# Current fold from positive-charge feedback

**The statement.** Let positive charge in an oxide raise the cathode field in proportion to the electron current density $J$, so that at fixed oxide voltage

$$J=J_0\,e^{gJ},\qquad J_0>0,\quad g>0, \tag{1}$$

where $J_0$ is the current density without the charge. For $gJ_0<1/e$ the stable steady state is

$$J=-\frac{W_0(-gJ_0)}{g}. \tag{2}$$

This branch ends in a fold at $gJ_0=1/e$, where $J=eJ_0$. For $gJ_0>1/e$ no steady state exists.

**At the symbol $W_0$.** The Lambert function solves $We^W=z$. For $-1/e\le z<0$ its two real branches are named by their ranges, $W_0\ge-1$ and $W_{-1}\le-1$.

## Comments on the feedback law

**At "raise the cathode field".** Take a planar oxide of thickness $d$ and permittivity $\varepsilon$, with the voltage $V$ held across it. Fields are counted positive from anode to cathode, and $q$ is the elementary charge. Trapped holes form a uniform sheet of areal density $p$ at distance $x_h$ from the cathode; there is no other charge in the oxide. By Gauss's law, a field $E_c$ on the cathode side of the sheet means a field $E_c-qp/\varepsilon$ on the anode side. The two voltage drops add to $V$:

$$E_c x_h+\left(E_c-\frac{qp}{\varepsilon}\right)(d-x_h)=V.$$

Hence $E_c=E_0+\Delta E$, with

$$E_0=\frac Vd,\qquad \Delta E=\frac{qp}{\varepsilon}\left(1-\frac{x_h}{d}\right). \tag{3}$$

**At "in proportion to".** Let $\eta$ be the number of holes injected from the anode and captured per electron that crosses the oxide. Let each hole detrap and leave after a mean time $\tau$. Both are taken to be independent of field and of $p$, so trap filling is excluded. Then

$$\frac{dp}{dt}=\frac{\eta J}{q}-\frac{p}{\tau}. \tag{4}$$

In a steady state $qp=\eta\tau J$, and

$$\Delta E=\kappa J,\qquad \kappa=\frac{\eta\tau}{\varepsilon}\left(1-\frac{x_h}{d}\right). \tag{5}$$

The loss term produces this proportionality. Without it, (4) would make $p$ follow the time integral of $J$.

**At the exponential.** The electron current is taken to follow the cathode field without delay, by the Fowler–Nordheim law

$$J_{\rm FN}(E)=AE^2e^{-B/E},\qquad B=\frac{4\sqrt{2m\Phi^3}}{3q\hbar}.$$

Here $A$ is a constant, $\Phi$ the barrier energy and $m$ the tunnelling mass. The sheet must lie beyond the tunnelling distance $\Phi/(qE_c)$, so that the barrier is triangular. The model replaces $\ln J_{\rm FN}$ by its tangent at $E_0$:

$$J=J_0e^{s\Delta E},\qquad J_0=J_{\rm FN}(E_0),\qquad s=\frac{2}{E_0}+\frac{B}{E_0^2}. \tag{6}$$

Inserting (5) gives (1), with $g=s\kappa$.

**At the product $gJ_0$.** Define $a=gJ_0$ and $u=s\Delta E$. Then $J=J_0e^u$ at every instant. In a steady state $u=gJ$, and (1) becomes

$$u=ae^u. \tag{7}$$

A single parameter therefore decides whether a steady state exists.

## Route A: fixed points of the rate equation

**At "steady state".** By (3), $u$ is proportional to $p$. Multiplying (4) by $\tau sq(1-x_h/d)/\varepsilon$ and using (6) gives

$$\tau\frac{du}{dt}=ae^u-u=e^u\,[a-f(u)],\qquad f(u)=ue^{-u}. \tag{8}$$

Steady states are the roots of $f(u)=a$, and they are positive because $a>0$. Since $f'(u)=(1-u)e^{-u}$, the function rises from $f(0)=0$ to its maximum $f(1)=1/e$ and then falls towards zero. There are thus two roots $u_-<1<u_+$ for $a<1/e$, one double root $u=1$ for $a=1/e$, and none for $a>1/e$.

**At the minus signs.** Put $w=-u$. The condition $ue^{-u}=a$ becomes $we^w=-a$, and the ranges of the two branches identify the roots:

$$u_-=-W_0(-a),\qquad u_+=-W_{-1}(-a).$$

Dividing $u_-$ by $g$ gives (2).

**At "stable".** The right side of (8) is positive below $u_-$, negative between the roots and positive above $u_+$. Every initial state below $u_+$, including the uncharged oxide $u=0$, therefore tends to $u_-$. An initial state above $u_+$ moves away to larger $u$, so the upper root is the threshold for runaway.

For a small departure $\delta u$ from a root $u_*$, linearise (8) and use $ae^{u_*}=u_*$:

$$\tau\frac{d\,\delta u}{dt}=(u_*-1)\,\delta u.$$

The lower root is stable, with relaxation time

$$\tau_r=\frac{\tau}{1-u_-}=\frac{\tau}{1-gJ}. \tag{9}$$

**At "fold".** The roots merge at $u=1$, where $J=J_0e^u=eJ_0=1/g$. To see how they merge, write $u=1+v$. Then $ea=(1+v)e^{-v}=1-v^2/2+O(v^3)$, so

$$u_\pm=1\pm\sqrt{2(1-ea)}+O(1-ea).$$

The curve $u(a)$ turns back as a parabola. The current stays finite there while its slope with respect to $a$ diverges. By (9), $\tau_r$ diverges as $\tau/\sqrt{2(1-ea)}$. However short $\tau$ is, the time needed to settle grows without bound as the fold is approached.

**At "no steady state".** The minimum of $ae^u-u$ over real $u$ lies at $u=-\ln a$ and equals $1+\ln a$. For $a>1/e$ this is positive, and (8) gives

$$u(t)\ge u(0)+(1+\ln a)\,\frac{t}{\tau}$$

for as long as the solution exists. The charge and current of the model grow without bound from any initial state.

## Route B: summing the feedback order by order

This route starts again from (7). It uses neither time dependence nor the maximum of $f$.

**At "feedback".** Begin with no charge, compute the current, compute the charge which that current would sustain, and repeat:

$$u_0=0,\qquad u_{k+1}=ae^{u_k}. \tag{10}$$

The first rounds are $u_1=a$ and $u_2=ae^a$. By induction, each $u_k$ is an entire function of $a$ with non-negative Taylor coefficients, since exponentiation and multiplication by $a$ preserve both properties.

**At the coefficients.** Lagrange's inversion theorem applies to $u=a\varphi(u)$ when $\varphi$ is analytic at zero and $\varphi(0)\ne0$. It gives a unique solution $T(a)=\sum_{n\ge1}c_na^n$ analytic near $a=0$, in which $c_n$ is $1/n$ times the coefficient of $u^{n-1}$ in $\varphi(u)^n$. Here $\varphi^n=e^{nu}$, so

$$c_n=\frac1n\,\frac{n^{n-1}}{(n-1)!}=\frac{n^{n-1}}{n!},\qquad T(a)=a+a^2+\tfrac32a^3+\tfrac83a^4+\dots \tag{11}$$

If $u_k$ agrees with $T$ through order $a^k$, then $ae^{u_k}$ agrees with $ae^T=T$ through order $a^{k+1}$. The agreement holds for $k=0$, so each round fixes one more coefficient. The remaining coefficients of $u_k$ are non-negative, and for $a>0$

$$\sum_{n=1}^{k}c_na^n\le u_k. \tag{12}$$

**At the link between convergence and existence.** Suppose that (7) has a real solution $u_*$, necessarily positive. Then $u_0<u_*$, and $u_k\le u_*$ implies $u_{k+1}\le ae^{u_*}=u_*$. By (12) every partial sum is bounded by $u_*$. The series therefore converges, and $T(a)\le u_*$.

Conversely, suppose that the series converges at some $a>0$. The relation $T=ae^T$ holds coefficient by coefficient. All terms are non-negative and may be rearranged, so it also holds for the sums.

A steady state thus exists if and only if (11) converges, and $T(a)$ is then the smallest one. Taking $u_*=T$ traps $u_k$ between the partial sums and $T$, so the rounds (10) converge to $T$.

**At the number $1/e$.** Successive coefficients have the ratio

$$\frac{c_{n+1}}{c_n}=\left(1+\frac1n\right)^{n-1}\longrightarrow e.$$

The series converges for $a<1/e$ and diverges for $a>1/e$. By the preceding comment, no steady state exists for $gJ_0>1/e$. At the boundary, Stirling's formula gives

$$c_ne^{-n}\sim\frac{1}{\sqrt{2\pi}\,n^{3/2}},$$

so the sum $T(1/e)$ is finite.

**At the value $eJ_0$.** Differentiate $T=ae^T$ for $0<a<1/e$. The result is $aT'=T+aTT'$, or

$$1-T=\frac{T}{aT'}. \tag{13}$$

The right side is positive, so $T<1$. The denominator is $\sum_n nc_na^n$, whose terms at $a=1/e$ behave as $1/\sqrt{2\pi n}$. It therefore grows without bound as $a$ rises to $1/e$, while the numerator stays finite. Thus $T\to1$, and Abel's theorem gives $T(1/e)=1$. At this point $J/J_0=T/a=e$.

**At the identification with $W_0$.** The number $w=-T$ satisfies $we^w=-a$ and $w\ge-1$. It is therefore $W_0(-a)$, and $J=T/g$ is again (2). A small error in (10) is multiplied in each round by $ae^T=T=gJ$. This loop gain is less than one below the fold and equals one at the fold.

The plot below shows the two steady states of (7) against $a=gJ_0$, together with the rounds $u_2$ and $u_5$ of (10). The stable branch $u_-$ and the runaway threshold $u_+$ meet at $u=1$ at the right edge, where $a=1/e$. The rounds approach $u_-$ from below, quickly for small $a$ and slowly near the fold, where the loop gain tends to one.

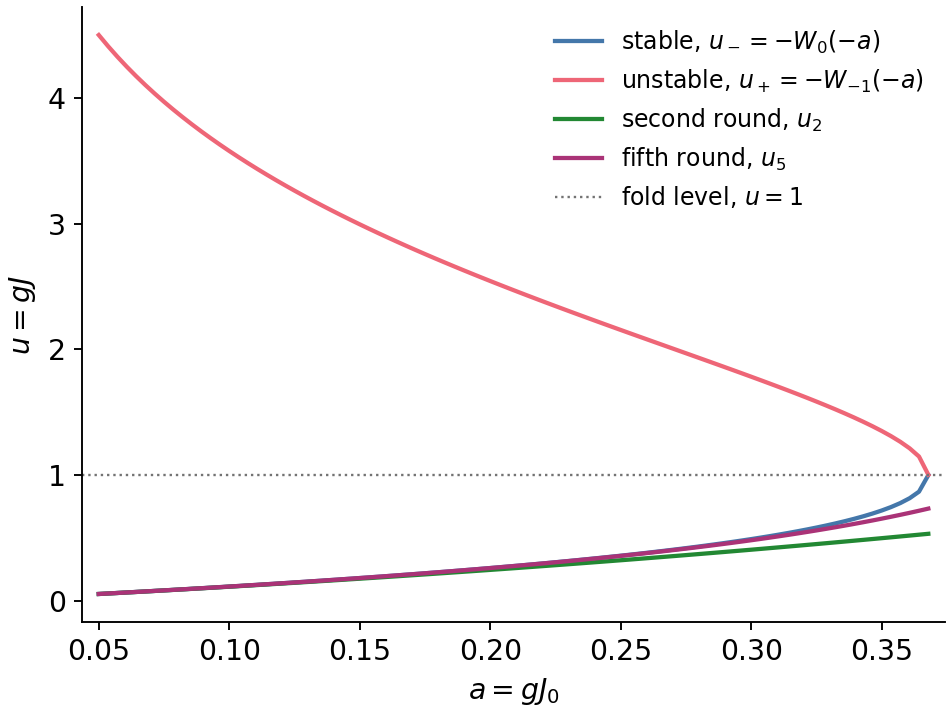

## What each route assumes

**Both routes** take a fixed voltage across the oxide, a laterally uniform charge, the proportionality (5) and the tangent law (6), with $g$ positive and independent of $J$. Neither contains defect generation: the fold is the loss of a steady state through reversible charging.

**Route A** counts the roots from the shape of $f$. Its statements about stability need more, namely the first-order kinetics (4) with a single lifetime and a current that responds without delay. With these premises it yields the upper branch, the relaxation time and the runaway.

**Route B** needs the steady relation (7), an analytic feedback function, and the non-negative Taylor coefficients that turn divergence of a series into absence of a solution. Its index $k$ counts substitutions. It proves that the iteration selects the smallest steady state, and it makes no statement about stability in time.

**With several hole populations**, each obeying (4) and lying beyond the tunnelling distance, the field shifts add: $\kappa=\sum_i\eta_i\tau_i(1-x_i/d)/\varepsilon$. Route B and the root count of Route A carry over unchanged. The derivation of (9) does not, because (8) is replaced by one equation for each population.

## Comments on a model oxide

**At "fixed voltage".** Both $g$ and $J_0$ depend on $V$. Their product is

$$a=\kappa J_{\rm FN}'(E_0)=\kappa A(2E_0+B)\,e^{-B/E_0}.$$

Both field-dependent factors increase with $E_0$, and $a$ runs from zero to infinity. There is therefore one fold voltage $V_f$.

Take a model SiO₂ layer with $d$ = 12 nm. The assumed parameters are a relative permittivity of 4, $\Phi$ = 3 eV, $m$ = 0.5 electron masses, $A$ = 10⁻⁶ A/V², $\eta$ = 0.001, $\tau$ = 1 ms and $x_h$ = 4 nm. They give $B$ = 251 MV/cm. At the lowest voltage in the table the tunnelling distance is at most 2.77 nm, which is less than $x_h$. All the following values belong to this model.

| $V$ (V) | $gJ_0$ | $J_0$ (mA/cm²) | $J$ (mA/cm²) | $J/J_0$ | $\tau_r$ (ms) |
|---|---|---|---|---|---|
| 13.00 | 0.0445 | 10.2 | 10.7 | 1.05 | 1.05 |
| 14.00 | 0.234 | 61.8 | 85.5 | 1.38 | 1.48 |
| 14.20 | 0.318 | 86.1 | 149 | 1.74 | 2.23 |
| 14.30 (fold) | $1/e$ | 101 | 274 | $e$ | diverges |

At the fold $E_0$ = 11.9 MV/cm. The field shift is $\Delta E=1/s$ = 0.517 MV/cm, produced by a hole density of 1.71 × 10¹² cm⁻².

**At the tangent law.** Its effect can be found by keeping the full Fowler–Nordheim law. The steady-state condition is then $\kappa=\Delta E/J_{\rm FN}(E_0+\Delta E)$. At fixed $E_0$ the right side vanishes for $\Delta E\to0$ and for $\Delta E\to\infty$. Its logarithmic derivative is zero where $1/\Delta E=2/E_c+B/E_c^2$, that is, where $\Delta E^2+B\,\Delta E-E_0^2=0$. The single positive root,

$$\Delta E_f=\tfrac12\left(\sqrt{B^2+4E_0^2}-B\right),$$

marks the largest $\kappa$ that allows a steady state, so the fold persists. At the value of $E_0$ just quoted, this fold has $J/J_0$ = 2.84 in place of $e$ = 2.72, and $gJ_0=s\,\Delta E_f\,J_0/J$ = 0.384 in place of $1/e$ = 0.368. With the assumed $\kappa$, the full law raises the fold voltage by 29 mV.